# Scaling exponents of a copper deposit edge growing along its normal

**Conventions.** The edge is a single-valued profile $h(x,t)$ over one lateral coordinate $x$, and the deposit lies below it. Subscripts $x$ and $t$ denote derivatives, and angle brackets denote ensemble averages. The exponents are defined by scale invariance: lengths along $x$ multiplied by $b$ go with heights multiplied by $b^{\alpha}$ and times multiplied by $b^{z}$. The width $w$ is the root of the ensemble-averaged spatial variance of $h$. In the growing stage $w\propto t^{\beta}$.

## Problem 1. From normal growth to the slope term

The edge advances along its outward normal at the local speed
$$v_n=v+\nu\kappa+\eta,\qquad \kappa=\frac{h_{xx}}{(1+h_x^2)^{3/2}},$$
with constants $v>0$ and $\nu>0$. The noise $\eta$ is Gaussian with zero mean and
$$\langle\eta(x,t)\eta(x',t')\rangle=2D\,\delta(x-x')\,\delta(t-t').$$
Find the equation for $h$ through second order, counting $h$ and $\eta$ as first-order quantities.

### Solution

In a time $dt$ a straight piece of edge, inclined at angle $\theta$ to the $x$ axis, moves by $v_n\,dt$ along its normal. At fixed $x$ its height rises by $v_n\,dt/\cos\theta$. Since $\tan\theta=h_x$,
$$h_t=v_n\sqrt{1+h_x^2}=v\sqrt{1+h_x^2}+\frac{\nu h_{xx}}{1+h_x^2}+\eta\sqrt{1+h_x^2}.$$

The first term expands as
$$v\sqrt{1+h_x^2}=v+\frac v2h_x^2-\frac v8h_x^4+\dots$$
In the other two terms the slope corrections start at third order. Measuring $h$ from the moving level $vt$ removes the constant and leaves
$$\boxed{h_t=\nu h_{xx}+\frac{\lambda}{2}h_x^2+\eta,\qquad \lambda=v.}$$

**Check of the geometry.** For $\nu=0$ and $\eta=0$, a circular edge of initial radius $r$ must keep its shape and have radius $R=r+vt$. With $h=\sqrt{R^2-x^2}$, one finds $h_t=vR/h$ and $\sqrt{1+h_x^2}=R/h$, so $h_t=v\sqrt{1+h_x^2}$ holds.

## Problem 2. The stationary state and $\alpha$

Put the equation on a ring of $N$ sites with spacing $a$ and length $L=Na$. Let $u_j=(h_{j+1}-h_j)/a$ and
$$\dot h_j=F_j+\eta_j,\qquad F_j=\frac{\nu}{a}(u_j-u_{j-1})+\frac{\lambda}{6}\left(u_j^2+u_ju_{j-1}+u_{j-1}^2\right),$$
with $\langle\eta_i(t)\eta_j(t')\rangle=(2D/a)\,\delta_{ij}\,\delta(t-t')$. For a smooth profile the bracket tends to $3h_x^2$, which restores the slope term of Problem 1.

(a) Show that $P=\exp\left[-\dfrac{\nu a}{2D}\sum_j u_j^2\right]$ is stationary for every $\lambda$.

(b) Find $\alpha$ and the stationary width.

### Solution

**(a)** With $\partial_j=\partial/\partial h_j$, the Fokker–Planck equation is
$$\partial_tP=-\sum_j\partial_j(F_jP)+\frac Da\sum_j\partial_j^2P.$$

Differentiating the weight gives
$$\partial_jP=\frac{\nu}{D}(u_j-u_{j-1})P.$$
Hence $(D/a)\,\partial_jP$ equals the relaxation part of $F_j$ times $P$. These two contributions cancel at every site.

The slope term remains. Write $G_j=u_j^2+u_ju_{j-1}+u_{j-1}^2$. It contributes through two sums, and both vanish on the ring:
$$\sum_jG_j(u_j-u_{j-1})=\sum_j(u_j^3-u_{j-1}^3)=0,$$
$$\sum_j\partial_jG_j=\frac1a\sum_j(u_{j-1}-u_j)=0.$$
So $\partial_tP=0$, whatever the value of $\lambda$. The weight leaves the mean height free and is a normalisable Gaussian for the slopes, subject to $\sum_ju_j=0$.

**(b)** Without the ring constraint the slopes are independent, each with variance $D/(\nu a)$. The constraint changes their covariance to
$$\langle u_iu_j\rangle=\frac{D}{\nu a}\left(\delta_{ij}-\frac1N\right).$$
Summing over $m$ neighbouring slopes, with $x=ma$ and $A=D/\nu$, gives
$$\langle[h(x)-h(0)]^2\rangle=A\,x\left(1-\frac xL\right).$$

For $L\to\infty$ this becomes $A|x|$. It is free of $a$, so it carries over to the continuum limit $a\to0$. Height differences scale as $|x|^{1/2}$, hence
$$\boxed{\alpha=\tfrac12.}$$

The spatial variance is half the mean squared height difference over all pairs of sites:
$$w^2=\frac{Aa}{2N}\sum_{m=0}^{N-1}\left(m-\frac{m^2}{N}\right)=\frac{AL}{12}\left(1-\frac1{N^2}\right).$$
For $N\to\infty$ the stationary width is $w_{\rm sat}=\sqrt{AL/12}$, which again grows as $L^{1/2}$.

## Problem 3. Tilt invariance and $z$

(a) Let $h$ solve the equation of Problem 1 on the infinite line. Show that
$$h'(x,t)=h(x+\lambda st,t)+sx+\frac{\lambda}{2}s^2t$$
solves it too, with noise of the same statistics.

(b) Assume that the stationary states, labelled by their mean slope $s$, are scale invariant as a family. Show that $\alpha+z=2$ if $\lambda\neq0$, and find $z$.

### Solution

**(a)** With $h$ and $\eta$ on the right taken at $(x+\lambda st,t)$,
$$h'_t=h_t+\lambda sh_x+\frac{\lambda}{2}s^2,\qquad h'_x=h_x+s,\qquad h'_{xx}=h_{xx}.$$
Then
$$h'_t-\nu h'_{xx}-\frac{\lambda}{2}(h'_x)^2=h_t-\nu h_{xx}-\frac{\lambda}{2}h_x^2=\eta(x+\lambda st,t).$$
The covariance of the shifted noise is $2D\,\delta(x-x'+\lambda s(t-t'))\,\delta(t-t')$. The second delta function sets $t=t'$, so this equals the original covariance. The noise is Gaussian, so all its statistics agree.

**(b)** Let $C_s(x,t)$ be the variance of $h(x,t)-h(0,0)$ in the state of mean slope $s$. The terms added in part (a) are not random, so
$$C_s(x,t)=C_0(x+\lambda st,t).$$

Under rescaling, a slope is a height over a length, so $s$ becomes $b^{1-\alpha}s$. Scale invariance of the family reads
$$C_s(bx,b^zt)=b^{2\alpha}\,C_{b^{1-\alpha}s}(x,t).$$

Apply the tilt relation on both sides, and on the left also the scale invariance of $C_0$:
$$C_0(x+\lambda s\,b^{z-1}t,\,t)=C_0(x+\lambda s\,b^{1-\alpha}t,\,t).$$

This holds for every $s$. If the two shifts differed, $C_0$ would be unchanged by an arbitrary displacement in $x$ at fixed $t>0$, and so would not depend on $x$. That is impossible. The difference $h(x,t)-h(0,0)$ is the sum of $h(x,t)-h(0,t)$, whose variance $A|x|$ is unbounded in $x$, and of $h(0,t)-h(0,0)$, which does not involve $x$ and has finite variance. The shifts are therefore equal, $b^{z-1}=b^{1-\alpha}$, and
$$\boxed{\alpha+z=2,\qquad z=2-\tfrac12=\tfrac32.}$$

## Problem 4. Growth of the width from a flat start

(a) Assume that the width of an initially flat edge obeys $w(L,t)=b^{\alpha}w(L/b,t/b^z)$ and has a finite, nonzero limit for $L\to\infty$ at fixed $t$. Find $\beta$.

(b) Find $\beta$ for $\lambda=0$.

(c) Confirm the result of (a) by dimensions, assuming that in the growing stage $w$ depends on $A$, $\lambda$ and $t$ alone.

### Solution

**(a)** Measure $t$ in a fixed time unit and choose $b=t^{1/z}$. Then $w(L,t)=t^{\alpha/z}\,w(Lt^{-1/z},1)$. For $L\to\infty$ the last factor tends to a constant, so
$$\boxed{\beta=\frac{\alpha}{z}=\frac{1/2}{3/2}=\frac13.}$$

**(b)** For $\lambda=0$ a Fourier mode of wavenumber $k$ decays at the rate $\nu k^2$. Noise received a time $s$ earlier enters the present variance with the factor $e^{-2\nu k^2s}$. On the infinite line
$$w^2=\int_0^tds\int_{-\infty}^{\infty}\frac{dk}{2\pi}\,2D\,e^{-2\nu k^2s}=\int_0^t\frac{D\,ds}{\sqrt{2\pi\nu s}}=D\sqrt{\frac{2t}{\pi\nu}}.$$
Thus $w\propto t^{1/4}$ and $\beta=1/4$. The slope term changes $\beta$ and $z$ while leaving the stationary $\alpha$ as it was.

**(c)** Heights and lateral lengths may be given independent units $[h]$ and $[x]$. Then $A$ has the unit $[h]^2/[x]$, and $\lambda$ has the unit $[x]^2/([h][t])$. Write $w\propto A^p\lambda^qt^r$ and compare powers of $[h]$, $[x]$ and $[t]$:
$$2p-q=1,\qquad -p+2q=0,\qquad r-q=0.$$
The solution is $p=2/3$, $q=r=1/3$, so $w\propto(A^2\lambda t)^{1/3}$, in agreement with (a).

## Problem 5. The copper edge in a thin annular cell

Copper is deposited upward in the gap between two coaxial cylinders. The gap is 20 µm wide and its circumference is 20 mm. The coordinate $x$ runs around the circumference, so the edge is a ring. Take the edge height as uniform across the gap, and the supply of ions and the driving potential as uniform along the edge, so that Problem 1 applies.

The normal speed is $v=$ 1 µm/s. The model uses the assumed values $\nu=$ 5 µm²/s and $D=$ 5 µm³/s. The edge starts flat, and a made-up reading gives $w_1=$ 8 µm at $t_1=$ 2000 s.

(a) Find the units of length, height and time in which all coefficients of the growth equation equal one. Estimate the first omitted part of the $v$ term for slopes taken over one gap width.

(b) Predict the width at $t_2=$ 16000 s, taking the growth law to hold from $t_1$ to $t_2$.

(c) Find the stationary width and the time at which the growth law reaches it.

### Solution

**(a)** Let $X$, $H$ and $T$ be the units of $x$, $h$ and $t$. The three conditions are
$$\frac{\nu T}{X^2}=1,\qquad \frac{vTH}{X^2}=1,\qquad \frac{DT}{H^2X}=1.$$
They give
$$H=\frac{\nu}{v},\qquad X=\frac{\nu^3}{v^2D},\qquad T=\frac{X^2}{\nu}.$$
The values are $H=$ 5 µm, $X=$ 25 µm and $T=$ 125 s. The reading was taken at $t_1/T=$ 16.

In the stationary state of a long edge, the slope $p$ over a gap width $g$ is Gaussian with variance $A/g$, where $A=D/\nu=$ 1 µm. Since $\langle p^4\rangle=3\langle p^2\rangle^2$, the omitted quartic part has the relative magnitude
$$\frac{(v/8)\langle p^4\rangle}{(v/2)\langle p^2\rangle}=\frac{3A}{4g},$$
which is 0.0375. It falls as $1/g$ when the slope is taken over a longer distance $g$.

**(b)** One lateral coordinate and $\lambda=v\neq0$ give $\beta=1/3$:
$$w_2=w_1\left(\frac{t_2}{t_1}\right)^{1/3}.$$
The predicted width is **16 µm**. With $\lambda=0$ the exponent $1/4$ would give 13.5 µm from the same reading.

The extrapolation from $t_1$ to $t_2$ is plotted for both exponents, with the reading $w_1=$ 8 µm at $t_1=$ 2000 s held fixed. The curves start together and separate steadily, and at $t_2$ the slope term has made the predicted width larger by 2.5 µm.

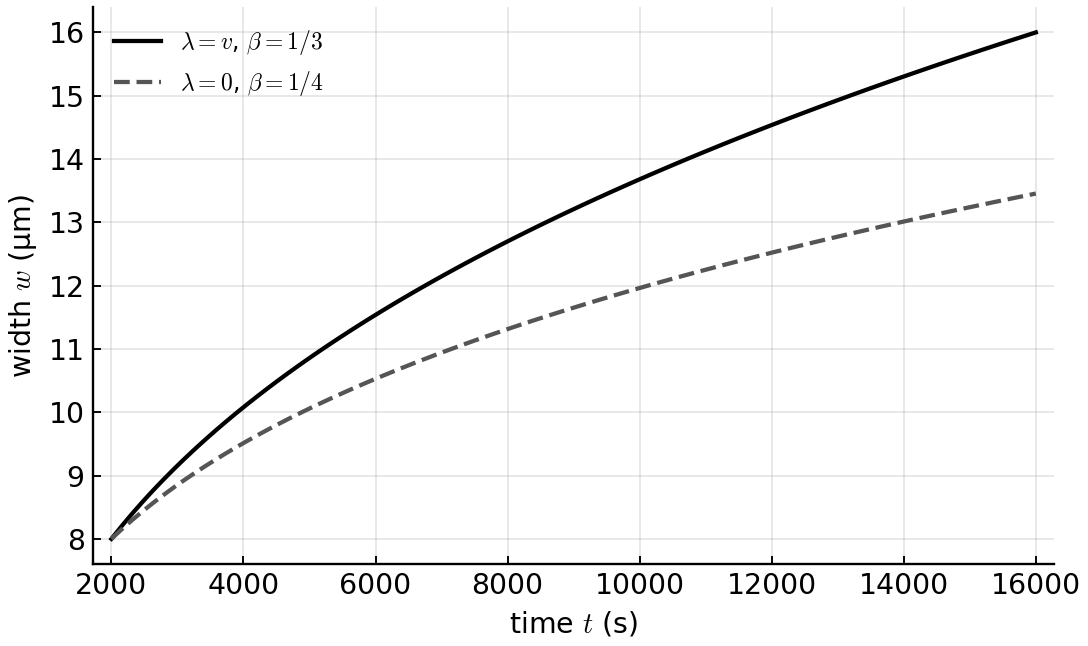

**(c)** The stationary width $w_{\rm sat}=\sqrt{AL/12}$ is 40.8 µm. The growth law reaches this level at
$$t_\times=t_1\left(\frac{w_{\rm sat}}{w_1}\right)^3,$$
which is 2.66 × 10⁵ s. This is later than $t_2$, so the prediction in (b) lies below the stationary width.

Because $w_{\rm sat}\propto L^{1/2}$, the time obeys $t_\times\propto L^{3/2}$ at fixed $v$, $\nu$ and $D$. Doubling the circumference multiplies it by 2.83, which is the exponent $z=3/2$ expressed in the dimensions of the cell.

**Result for the model copper edge:**
$$\boxed{\alpha=\tfrac12,\qquad z=\tfrac32,\qquad \beta=\tfrac13.}$$
The exponents do not depend on the assumed values of $\nu$ and $D$. The widths and times in (a) and (c) do, and belong to the model.